Dear colleague,

The first calculation below is \textbf{wrong}. It puts the apparent surface charges $q$ into the Fock matrix and the gradient of a chloride--water cluster, where different quantities, the polarisation weights $w$, belong.

\paragraph{Conventions.}
Equations are in atomic units. The solute lies in a cavity of unit permittivity inside a uniform dielectric of permittivity $\varepsilon>1$. The cavity surface is divided into elements whose areas form the diagonal matrix $A$. The vector $V$ holds the solute potential at the elements. $S$ is their symmetric Coulomb matrix, and $D_{ij}$ is the derivative of $S_{ij}$ along the outward normal at the source element $j$. I take the integral equation formalism in the form
\begin{equation}
Kq=-RV,\qquad K=(2\pi f_\varepsilon-DA)S,\qquad R=2\pi-DA,
\end{equation}
with $f_\varepsilon=(\varepsilon+1)/(\varepsilon-1)$. Scalars stand for multiples of the unit matrix, and every inverted matrix is assumed nonsingular. Then $q=QV$ with $Q=-K^{-1}R$, and the free energy is defined as
\begin{equation}
G=E_0+G_{\rm pol},\qquad G_{\rm pol}=\tfrac12V^TQV,
\label{energy}
\end{equation}
where $E_0$ is the energy of the solute alone. $V$ depends linearly on the density matrix $P$, with $v_{\mu\nu}=\partial V/\partial P_{\mu\nu}$. The Fock matrix is $F_{\mu\nu}=\partial G/\partial P_{\mu\nu}$, and $F^0$ is its part from $E_0$.

\paragraph{The cluster.}
I use an axial model of Cl$^-$(H$_2$O)$_2$ whose parameters are all assumed, so the numbers belong to this model and its grid. A charge $-1$ sits at the origin, in a sphere of radius 2.2~\AA. Each water is a pair of charges on the $z$ axis. The oxygen site, with charge $-0.4$, lies at $z=\pm3.2$~\AA\ and is the centre of a sphere of radius 1.8~\AA. The hydrogen site, with charge $+0.4$, lies 1.0~\AA\ nearer to the ion and has no sphere. The permittivity is 80 unless stated otherwise.

The three spheres meet in two circular crevices. I cut the exposed part of each sphere into four bands of equal polar angle and represent each band by the ring at its middle angle. For $i\ne j$, $S_{ij}$ is the potential on ring $i$ of a unit charge spread uniformly over ring $j$. The diagonal elements are defined by
\begin{equation}
S_{ii}=\frac{\ln(16\rho_i/h_i)+1}{\pi\rho_i},\qquad D_{ii}=-\frac{S_{ii}}{2r_i},
\end{equation}
where $\rho_i$ is the ring radius, $h_i$ the arc width of the band and $r_i$ the radius of its sphere.

\paragraph{The wrong attempt.}
The continuum response obeys Green's reciprocity theorem, so I treat the two factors $V$ in Eq.~(\ref{energy}) as equivalent. For a fixed cavity,
\begin{equation}
dG_{\rm pol}=\tfrac12\left(dV^TQV+V^TQ\,dV\right)=dV^Tq\qquad\text{(wrong)}.
\label{slip}
\end{equation}
Let a prime denote the derivative with respect to a nuclear coordinate, and let $g$ be the polarisation part of the gradient. Then
\begin{equation}
F_{\mu\nu}=F^0_{\mu\nu}+v_{\mu\nu}^Tq,\qquad g_q=V'^Tq\qquad\text{(wrong)}.
\end{equation}
Take as coordinate the $z$ position of the hydrogen site at positive $z$, with all site charges frozen. Its motion leaves the cavity fixed, and the wrong answer is $g_q=-227.972$~meV/\AA.

\paragraph{The symptom.}
A central difference of $G_{\rm pol}$ with displacements $\pm0.0001$~\AA\ gives $-227.892$~meV/\AA. The wrong gradient minus this value is $-0.0800$~meV/\AA. With half the step it is $-0.0800$~meV/\AA, whereas a truncation error would have fallen to a quarter.

No other energy function can rescue Eq.~(\ref{slip}). Add charges $s$ at the chloride site and $t$ at one oxygen site, so that $V$ becomes $V+sU_1+tU_2$. The supposed derivatives with respect to $s$ and $t$ are $U_1^Tq$ and $U_2^Tq$. Their cross derivatives differ by
\begin{equation}
\frac{\partial(U_2^Tq)}{\partial s}-\frac{\partial(U_1^Tq)}{\partial t}=U_2^T(Q-Q^T)U_1,
\end{equation}
which is $0.174$~meV per squared elementary charge. For the derivatives of a smooth function this difference would be zero.

\paragraph{The faulty line.}
The second equality in Eq.~(\ref{slip}) assumes $Q=Q^T$. The continuum operators obey the Calder\'on identity $\hat D\hat S=\hat S\hat D^\dagger$, but the matrices leave an antisymmetric remainder
\begin{equation}
\Delta=DAS-SAD^T.
\end{equation}
On a single sphere of radius $r$ our matrices satisfy $D=-S/(2r)$, so $\Delta=0$. For the three spheres with their crevices, the ratio of Frobenius norms is $\|\Delta\|/\|DAS\|=0.019$.

Since $DAS$ and $SAD^T$ represent the same continuum operator, consider the family
\begin{equation}
K_\lambda=K+\lambda\Delta,\qquad Q=-K_\lambda^{-1}R.
\end{equation}
Here $\lambda=0$ gives the original $K$, $\lambda=1$ its transpose and $\lambda=\frac12$ its symmetric part. Multiplying out gives $K_\lambda(Q-Q^T)K_\lambda^T=K_\lambda R^T-RK_\lambda^T$. Insert $K=RS+4\pi S/(\varepsilon-1)$ and use $SR^T-RS=\Delta$ and $\Delta^T=-\Delta$. The terms $RSR^T$ cancel, leaving
\begin{equation}
Q-Q^T=K_\lambda^{-1}\left[\frac{4\pi}{\varepsilon-1}\,\Delta+\lambda\left(R\Delta+\Delta R^T\right)\right]K_\lambda^{-T}.
\label{asym}
\end{equation}
For $\lambda=0$ and finite $\varepsilon$, $Q$ is therefore symmetric if and only if $\Delta=0$.

\paragraph{The mended derivation.}
A scalar equals its transpose, so $V^TQ\,dV=dV^TQ^TV$. The first equality in Eq.~(\ref{slip}) then gives
\begin{equation}
dG_{\rm pol}=dV^Tw,\qquad w=\tfrac12(Q+Q^T)V.
\end{equation}
The weights need one further linear solve: if $K_\lambda^Tu=V$, then $w=\frac12(q-R^Tu)$. The mended Fock matrix and gradient are
\begin{equation}
F_{\mu\nu}=F^0_{\mu\nu}+v_{\mu\nu}^Tw,\qquad
G'=E_0'+V'^Tw+\tfrac12V^TQ'V.
\end{equation}
The primes are taken at fixed values of the unconstrained variational parameters of the density. When $G$ is stationary in those parameters, their response drops out and $G'$ is the total derivative. The last term vanishes for a fixed cavity. For our hydrogen site, $g_w=V'^Tw=-227.892$~meV/\AA, in agreement with the central difference.

The slip thus adds the spurious charges
\begin{equation}
q-w=\tfrac12(Q-Q^T)V.
\end{equation}
Because $V^T(q-w)=0$, comparing $\frac12V^Tq$ with $\frac12V^Tw$ at a given density cannot detect it.

\paragraph{The conductor limit.}
As $\varepsilon\to\infty$, $K_\lambda$ tends to $RS+\lambda\Delta$. Multiplying $K_\lambda q=-RV$ by $R^{-1}$ gives
\begin{equation}
Sq+V=-\lambda R^{-1}\Delta q.
\end{equation}
The conductor condition $Sq=-V$ holds for every $V$ if and only if $\lambda\Delta=0$. With $\Delta\ne0$, this singles out $\lambda=0$. In that case $Q\to-S^{-1}$, which is symmetric, so $q$ and $w$ coincide in the limit.

For other $\lambda$, write $q_c=-S^{-1}V$ for the conductor charges. Then
\begin{equation}
G_{\rm pol}-\tfrac12V^Tq_c=\tfrac12\lambda\,q_c^TR^{-1}\Delta q.
\end{equation}
The conductor energy of the cluster is $-2.604$~eV. The deviation is $0.970$~meV for the symmetrised $K$ and $3.05$~meV for the transposed one. It belongs to the energy itself, so using $w$ does not remove it.

\paragraph{The size of the slip.}
To measure the Fock error, give the density one variational parameter: a fraction $x$ of an electron moves from the ion to the two oxygen sites, half to each. This changes $V$ to $V+xb$. Take $E_0=\chi x+\frac12\eta x^2$, with arbitrary $\chi$ and an assumed stiffness $\eta=10$~eV. The mended and the wrong self-consistency conditions are
\begin{equation}
\chi+\eta x_w+b^Tw(x_w)=0,\qquad \chi+\eta x_q+b^Tq(x_q)=0.
\end{equation}
Both are linear, with the same slope $\kappa=\eta+b^TQb$, which is positive in all cases below. Since $b^T(Q-Q^T)b=0$, the quantity $b^T(q-w)$ does not depend on $x$. Subtraction gives
\begin{equation}
\delta x=x_q-x_w=-\frac{b^T(q-w)}{\kappa},\qquad G(x_q)-G(x_w)=\tfrac12\kappa\,\delta x^2.
\end{equation}
The table lists $G_{\rm pol}$ and the gradients at $x=0$, together with $\delta x$. Its first row uses a second assumed permittivity.

\begin{center}
\begin{tabular}{cccccc}
$\varepsilon$ & $\lambda$ & $G_{\rm pol}$ (eV) & $g_w$ (meV/\AA) & $g_q-g_w$ (meV/\AA) & $\delta x$\\
\hline
4 & 0 & $-1.945$ & $-168.7$ & $-1.03$ & $-1.72 \times 10^{-4}$\\
80 & 0 & $-2.570$ & $-227.9$ & $-0.0800$ & $-1.40 \times 10^{-5}$\\
80 & $1/2$ & $-2.570$ & $-229.1$ & $-5.05$ & $-9.55 \times 10^{-4}$\\
80 & 1 & $-2.568$ & $-230.2$ & $-10.0$ & $-0.00189$
\end{tabular}
\end{center}

The third row shows that a symmetric $K_\lambda$ does not make $Q$ symmetric. At $\varepsilon=80$ the gradient error is larger for the symmetrised and transposed forms than for $\lambda=0$; their additional term in Eq.~(\ref{asym}) lacks the factor $1/(\varepsilon-1)$. The slip enters the gradient and the density at first order in $Q-Q^T$, and the self-consistent energy at second order: in the last row it raises $G$ by $0.0125$~meV.

The permittivity is varied in the figure, whose points give the gradient error $|g_q-g_w|$ at the hydrogen site for the three values of $\lambda$, with the geometry fixed and $x=0$. For $\lambda=0$ the error vanishes at large $\varepsilon$ as $1/(\varepsilon-1)$, the law drawn as a line through the point at $\varepsilon=80$. For the symmetrised and transposed forms it levels off instead, because the term proportional to $\lambda$ in Eq.~(\ref{asym}) survives in the conductor limit.

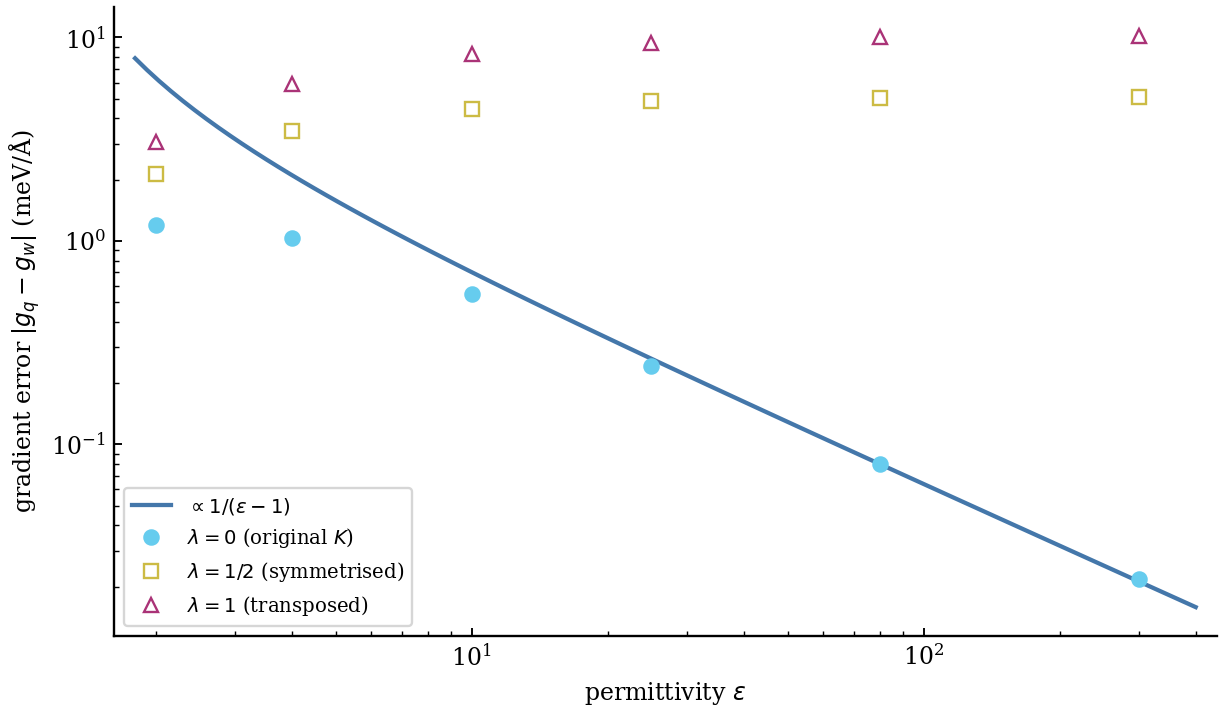

Yours sincerely